\section*{The order of Anderson mixing when the depth equals the dimension}

\textbf{Lecturer.} A self-consistency cycle maps an input $x\in\mathbb{R}^n$ to an output $G(x)$, and we seek a zero $x^*$ of the residual $F(x)=G(x)-x$. Vector norms are Euclidean, matrix norms are the induced ones, and arithmetic is free of rounding. Let $F$ be continuously differentiable in a ball about $x^*$, let $J=F'(x^*)$ be invertible with $\gamma=\|J^{-1}\|$, and let
\begin{equation}\label{eq:lip}
\|F'(x)-J\|\le L\,\|x-x^*\|
\end{equation}
hold in that ball for some $L>0$. The starting points $x_0,\dots,x_n$ lie in the ball, and we consider an iteration that does not land on $x^*$. Write $F_k=F(x_k)$, $z_k=x_k-x^*$, $e_k=\|z_k\|$ and $E_k=\max(e_{k-n},\dots,e_k)$.

Anderson mixing of depth $n$ collects the differences $\Delta x_i=x_i-x_{i-1}$ and $\Delta F_i=F_i-F_{i-1}$ as the columns of
\begin{equation}
X_k=(\Delta x_k,\dots,\Delta x_{k-n+1}),\qquad Y_k=(\Delta F_k,\dots,\Delta F_{k-n+1}).
\end{equation}
It chooses the vector $c$ that minimises the norm of $\bar F=F_k-Y_kc$ and, with a mixing parameter $\beta$, steps to
\begin{equation}\label{eq:anderson}
x_{k+1}=x_k-X_kc+\beta\bar F .
\end{equation}

\subsection*{Problem 1. The step}

Let $X_k$ and $Y_k$ be invertible. Find $\bar F$ and interpret the step.

\paragraph{Solution.}
\textbf{Student.} There are $n$ equations for $n$ coefficients, so $c=Y_k^{-1}F_k$ and $\bar F=0$. But then the residual is gone after one step, and there is no order of convergence to discuss.

\textbf{Lecturer.} The vanishing of $\bar F$ does not make $F(x_{k+1})$ vanish. Insert your $c$ in \eqref{eq:anderson}:
\begin{equation}\label{eq:wolfe}
x_{k+1}=x_k-B_k^{-1}F_k,\qquad B_k=Y_kX_k^{-1}.
\end{equation}
The parameter $\beta$ has dropped out. Since $B_k\Delta x_i=\Delta F_i$ for each column, the affine map $\ell(x)=F_k+B_k(x-x_k)$ agrees with $F$ at the $n+1$ points $x_{k-n},\dots,x_k$. The new point is the zero of $\ell$, and $\bar F$ is the value of $\ell$ there. Stepping to the zero of this interpolant is Wolfe's multivariate secant method.

\textbf{Student.} Show me a case in which that zero misses $x^*$.

\textbf{Lecturer.} Take $n=1$ and $F(x)=x+x^2$ near $x^*=0$. Then $B_k=1+x_k+x_{k-1}$ and
\begin{equation}
x_{k+1}=\frac{x_kx_{k-1}}{1+x_k+x_{k-1}},
\end{equation}
which is not zero and contains the product of the last two errors.

\subsection*{Problem 2. The error of the secant matrix}

Let the stored points lie in the ball and let $X_k$ be invertible. Bound $\|B_k-J\|$.

\paragraph{Solution.}
\textbf{Lecturer.} Integrate $F'$ along one difference:
\begin{equation}
(B_k-J)\Delta x_i=\Delta F_i-J\Delta x_i=\int_0^1\bigl[F'(x_{i-1}+s\Delta x_i)-J\bigr]\Delta x_i\,ds .
\end{equation}
The distance of the integration point from $x^*$ is at most $(1-s)e_{i-1}+se_i\le E_k$. By \eqref{eq:lip} the integral therefore has norm at most $LE_k\|\Delta x_i\|$.

\textbf{Student.} To isolate $B_k-J$ you must multiply by $X_k^{-1}$, whose norm diverges as the steps shrink.

\textbf{Lecturer.} So we divide out the lengths first. Let $\hat X_k$ have the unit columns $\Delta x_i/\|\Delta x_i\|$, and define
\begin{equation}
K_k=\|\hat X_k^{-1}\|,
\end{equation}
a number that depends on the directions and not on the lengths. Each of the $n$ columns of $(B_k-J)\hat X_k$ has norm at most $LE_k$. The induced norm does not exceed the Frobenius norm, which is at most $\sqrt n\,LE_k$. Multiplying by $\hat X_k^{-1}$ gives
\begin{equation}\label{eq:secant}
\|B_k-J\|\le\sqrt n\,K_kLE_k .
\end{equation}
For $n=2$, with an angle $\theta_k$ between the two differences, $\hat X_k^{T}\hat X_k$ has the eigenvalues $1\pm\cos\theta_k$, so
\begin{equation}\label{eq:angle}
K_k=\bigl(1-|\cos\theta_k|\bigr)^{-1/2}.
\end{equation}

\subsection*{Problem 3. Independence is not enough}

Take $F(u,v)=(u,\,v+u^2)$, whose zero is the origin, and the successive points $(h,0)$, $(-h,0)$, $(0,\eta)$ with $0<h<1$, $\eta>0$ and $\eta\ne h^2$. Find the next point, and decide whether independent differences close to $x^*$ guarantee a small error.

\paragraph{Solution.}
\textbf{Student.} The first component is its own interpolant. The second takes the values $h^2$, $h^2$, $\eta$, so its interpolant is $h^2+(1-h^2/\eta)v$. The next point is
\begin{equation}
\Bigl(0,\ \frac{h^2\eta}{h^2-\eta}\Bigr).
\end{equation}
For $\eta=h$ the new error is $h^2/(1-h)$, of second order. Why should I care about $K_k$, as long as it is finite?

\textbf{Lecturer.} Choose $\eta=h^2/(1+h^2)$. The differences $(h,\eta)$ and $(-2h,0)$ are still independent, and all three points tend to the solution as $h\to0$. Yet the next point is $(0,1)$ for every $h$. Here $|\tan\theta_k|=h/(1+h^2)$, so \eqref{eq:angle} gives $K_k\sim\sqrt2/h$, while $E_k=h$. The product $K_kE_k$ in \eqref{eq:secant} does not tend to zero. We therefore need a premise on the size of $K_k$. The points are said to be in uniform general position if one constant bounds $K_k$ at all steps.

\subsection*{Problem 4. One step}

Under the premises of Problem 2, put $C_k=\gamma L(2\sqrt n\,K_k+1)$. Show that $C_kE_k<1$ implies
\begin{equation}\label{eq:step}
e_{k+1}\le C_k\,e_kE_k .
\end{equation}

\paragraph{Solution.}
\textbf{Student.} You have not even shown that $Y_k$ is invertible.

\textbf{Lecturer.} That follows from the condition. By \eqref{eq:secant},
\begin{equation}
\|J^{-1}(B_k-J)\|\le\gamma\sqrt n\,K_kLE_k<\tfrac12C_kE_k<\tfrac12 .
\end{equation}
The Neumann series then shows that $B_k$ is invertible with $\|B_k^{-1}\|\le2\gamma$, and $Y_k=B_kX_k$ is invertible too. Subtract $x^*$ from \eqref{eq:wolfe}:
\begin{equation}
z_{k+1}=B_k^{-1}\bigl[(B_k-J)z_k-(F_k-Jz_k)\bigr].
\end{equation}
Integrating \eqref{eq:lip} from $x^*$ to $x_k$ gives $\|F_k-Jz_k\|\le Le_k^2/2\le Le_kE_k/2$. Hence
\begin{equation}
e_{k+1}\le2\gamma\bigl(\sqrt n\,K_kL+\tfrac12L\bigr)e_kE_k=C_k\,e_kE_k .
\end{equation}

\textbf{Student.} The scalar example had the product of the newest and the oldest error. You have a maximum instead.

\textbf{Lecturer.} Since $C_kE_k<1$, the bound gives $e_{k+1}<e_k$, which also keeps the new point in the ball. If the condition holds at every step, the errors decrease from $e_n$ onwards. For $k\ge2n$ the largest stored error is then the oldest, and
\begin{equation}
e_{k+1}\le C_k\,e_k\,e_{k-n}.
\end{equation}

\subsection*{Problem 5. From one step to an order}

We say that the errors have R-order at least $t>1$ if $e_k\le D\rho^{\,t^k}$ for some constants $D>0$ and $0<\rho<1$. Suppose that
\begin{equation}\label{eq:position}
K_k\le K\Lambda^{k-n}\qquad(k\ge n)
\end{equation}
with constants $K$ and $\Lambda\ge1$. The case $\Lambda=1$ is uniform general position, and $\Lambda>1$ lets the directions become dependent at a geometric rate. Define
\begin{equation}
C=\gamma L(2\sqrt n\,K+1),\qquad w_k=C\Lambda^{k+1}e_k ,
\end{equation}
and suppose that $q=\max(w_0,\dots,w_n)<1$. Find an R-order.

\paragraph{Solution.}
\textbf{Lecturer.} We try to prove $w_j\le q^{\,t^{j-n}}$ by induction, with $t>1$ still open. It holds for $j\le n$, because the exponent is then at most 1. Suppose that it holds up to $j=k$, with $k\ge n$.

\textbf{Student.} With $\Lambda>1$ your bound on $C_k$ grows without limit. That should ruin the condition of Problem 4.

\textbf{Lecturer.} The powers of $\Lambda$ in $w_k$ absorb the growth. From $C_k\le C\Lambda^{k-n}$ we get
\begin{equation}
\Lambda C_kE_k\le C\Lambda^{k-n+1}E_k\le\max(w_{k-n},\dots,w_k)\le q^{\,t^{k-2n}}<1 .
\end{equation}
Thus \eqref{eq:step} applies, and
\begin{equation}
w_{k+1}\le w_k\,\Lambda C_kE_k\le q^{\,t^{k-n}+t^{k-2n}} .
\end{equation}
The exponent equals the required $t^{k+1-n}$ when
\begin{equation}\label{eq:poly}
t^{n+1}-t^n-1=0 .
\end{equation}
For a root $t_n>1$ of this equation the induction closes, and $e_k\le w_k/C$ gives
\begin{equation}\label{eq:order}
e_k\le\frac1C\,q^{\,t_n^{k-n}} .
\end{equation}
The R-order is at least $t_n$, with $D=1/C$ and $\rho=q^{\,t_n^{-n}}$.

\subsection*{Problem 6. The root}

Show that \eqref{eq:poly} has a single positive root, that it exceeds 1, and find its limit for large $n$.

\paragraph{Solution.}
\textbf{Lecturer.} Write the equation as $t^n(t-1)=1$. The left side is not positive for $0<t\le1$. It increases strictly for $t>1$ and exceeds 1 at $t=2$. So there is one positive root, and it lies between 1 and 2. At fixed $t>1$ the left side grows with $n$, so the root falls with $n$:
\begin{equation}
t_1=1.618,\qquad t_2=1.466,\qquad t_3=1.380.
\end{equation}

\textbf{Student.} A falling sequence could still level off above 1.

\textbf{Lecturer.} Put $t_n=1+\xi$. Bernoulli's inequality gives $1=\xi(1+\xi)^n\ge\xi(1+n\xi)>n\xi^2$, so
\begin{equation}
1<t_n<1+\frac1{\sqrt n}.
\end{equation}
The guaranteed order exceeds 1 for each finite $n$ and tends to 1 as $n\to\infty$.

Bernoulli's inequality confines $t_n$ between 1 and $1+1/\sqrt n$, and the figure shows the root with these two bounds, treating $n$ as a continuous variable on a logarithmic axis. The points mark $t_1$, $t_2$ and $t_3$. The root falls steadily from $t_1=1.618$, and at $n=100$ the guaranteed order is only 1.034.

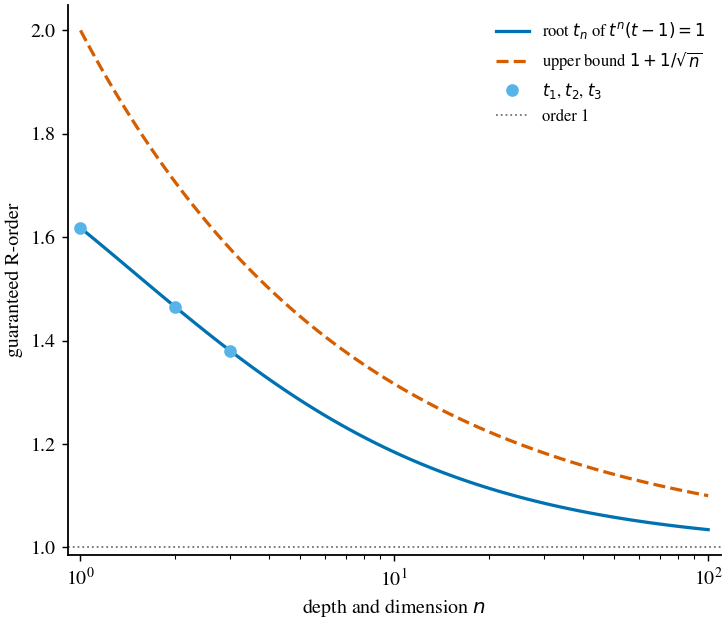

\subsection*{Problem 7. A Stoner model of iron}

The unknowns are $x=(N,M)$, the number of d electrons per atom and the spin moment per atom in units of $\mu_B$, with one $\mu_B$ per unpaired electron. Assume zero temperature, a chemical potential fixed at zero energy, and for each spin $\sigma=\pm1$ a band of five states with density and centre
\begin{equation}
g_\sigma(\varepsilon)=\frac{5}{2W}\,\mathrm{sech}^2\frac{\varepsilon-\varepsilon_\sigma}{W},\qquad
\varepsilon_\sigma=\varepsilon_0+U(N-N^*)-\frac{\sigma IM}{2}.
\end{equation}
Take the assumed values $W=2$ eV, $U=1$ eV and $N^*=7$. Choose $\varepsilon_0$ and $I$ so that $(N^*,M^*)$ is self-consistent, where $M^*$ is the compiled spin moment of bcc Fe, $2.13\,\mu_B$ per atom (Ekholm 2018). Find $\gamma$ and $L$.

\paragraph{Solution.}
\textbf{Student.} If the moment is put in, the model cannot predict it.

\textbf{Lecturer.} It is put in so that $x^*$ is known and the errors can be evaluated. The results that follow belong to the model. Integrating $g_\sigma$ up to zero gives the occupations and the output,
\begin{equation}
\nu_\sigma=\tfrac52\bigl[1-\tanh(\varepsilon_\sigma/W)\bigr],\qquad G=(\nu_++\nu_-,\ \nu_+-\nu_-).
\end{equation}
Self-consistency requires $\nu_\sigma^*=(N^*+\sigma M^*)/2$, that is, $-\tanh(\varepsilon_\sigma/W)=\tau_\sigma$ with $\tau_\sigma=(N^*+\sigma M^*)/5-1$. The difference and the sum of the two inverted conditions give
\begin{equation}
I=\frac{W}{M^*}(\mathrm{artanh}\,\tau_+-\mathrm{artanh}\,\tau_-),\qquad
\varepsilon_0=-\frac W2(\mathrm{artanh}\,\tau_++\mathrm{artanh}\,\tau_-),
\end{equation}
so $I=1.13$ eV and $\varepsilon_0=-1.15$ eV. Define $a=U/W$, $b=I/(2W)$, $d_\sigma=\tfrac52(1-\tau_\sigma^2)$ and
\begin{equation}
V=\begin{pmatrix}1&1\\1&-1\end{pmatrix},\qquad A=\begin{pmatrix}-a&b\\-a&-b\end{pmatrix}.
\end{equation}
A deviation $z=x-x^*$ shifts $-\varepsilon_\sigma/W$ by $\delta_\sigma$, where $(\delta_+,\delta_-)^T=Az$. The addition theorem for $\tanh$ gives
\begin{equation}\label{eq:residual}
F=V\begin{pmatrix}\nu_+-\nu_+^*\\ \nu_--\nu_-^*\end{pmatrix}-z,\qquad
\nu_\sigma-\nu_\sigma^*=\frac{d_\sigma\tanh\delta_\sigma}{1+\tau_\sigma\tanh\delta_\sigma}.
\end{equation}
Its linear part is
\begin{equation}
J=V\,\mathrm{diag}(d_+,d_-)\,A-\mathbf 1=\begin{pmatrix}-2.65&-0.481\\ 0.852&-0.0714\end{pmatrix}.
\end{equation}
The determinant is $0.598$, and the reciprocal of the smaller singular value is $\gamma=4.70$.

\textbf{Student.} The constant $L$ must hold in a whole ball, so you cannot read it off at $x^*$.

\textbf{Lecturer.} At any point $F'=\tfrac52V\,\mathrm{diag}\bigl(\mathrm{sech}^2(\varepsilon_\sigma/W)\bigr)A-\mathbf 1$. The slope of $\mathrm{sech}^2$ has magnitude at most $4/(3\sqrt3)$, and $|\delta_\sigma|\le\sqrt{a^2+b^2}\,\|z\|$. With $\|V\|=\sqrt2$ and $\|A\|=\sqrt2\max(a,b)$, condition \eqref{eq:lip} holds in the whole plane for
\begin{equation}
L=\frac{20}{3\sqrt3}\max(a,b)\sqrt{a^2+b^2}=1.10.
\end{equation}

\subsection*{Problem 8. Converging charge and moment}

Run Anderson mixing of depth 2 on this model from $z_0=(h,0)$, $z_1=(0,h)$, $z_2=(h,h)$ with $h=0.01$. Check the one-step bound and state the order that follows.

\paragraph{Solution.}
\textbf{Lecturer.} Equations \eqref{eq:wolfe}, \eqref{eq:angle} and \eqref{eq:residual} give these five steps.

\begin{center}
\begin{tabular}{cccccc}
$k$ & $K_k$ & $C_kE_k$ & $e_{k+1}/e_k$ & $e_{k+1}$ & $\ln e_{k+1}/\ln e_k$\\
\hline
2 & $1.85$ & $0.457$ & $0.00730$ & $1.03 \times 10^{-4}$ & $2.16$\\
3 & $1.84$ & $0.455$ & $0.00322$ & $3.33 \times 10^{-7}$ & $1.63$\\
4 & $1.65$ & $0.417$ & $8.67 \times 10^{-5}$ & $2.89 \times 10^{-11}$ & $1.63$\\
5 & $100$ & $0.153$ & $1.18 \times 10^{-4}$ & $3.39 \times 10^{-15}$ & $1.37$\\
6 & $38.5$ & $1.90 \times 10^{-4}$ & $1.43 \times 10^{-7}$ & $4.84 \times 10^{-22}$ & $1.47$
\end{tabular}
\end{center}

In each row $C_kE_k<1$, and $e_{k+1}/e_k$ lies below $C_kE_k$, as \eqref{eq:step} demands.

\textbf{Student.} At $k=5$ the last column is below $t_2$. Does that not contradict the theorem?

\textbf{Lecturer.} No. Equation \eqref{eq:order} bounds the errors by an envelope and places no condition on a single ratio of logarithms. The geometric mean of the last three ratios is $(\ln e_7/\ln e_4)^{1/3}=1.49$.

\textbf{Student.} But $K_5$ is more than ten times $K_4$. Five steps cannot establish uniform general position.

\textbf{Lecturer.} They cannot, and the behaviour of the later $K_k$ remains a premise. Problem 5 allows us to take the weaker one, \eqref{eq:position} with $\Lambda>1$. Count $x_4,x_5,x_6$ as the starting points and choose $K=1000$ and $\Lambda=4$, so that $K_6<K$. Then
\begin{equation}
C=1.47 \times 10^{4},\qquad q=C\max(\Lambda e_4,\Lambda^2e_5,\Lambda^3e_6)=0.0196<1 .
\end{equation}
Provided that $K_k\le K\Lambda^{k-6}$ at the later steps,
\begin{equation}
\sqrt{(N_k-N^*)^2+(M_k-M^*)^2}\le\frac1C\,q^{\,t_2^{k-6}}\qquad(k\ge4).
\end{equation}
Under that premise the charge and moment of the model converge with R-order at least $t_2=1.466$, whatever the mixing parameter $\beta$.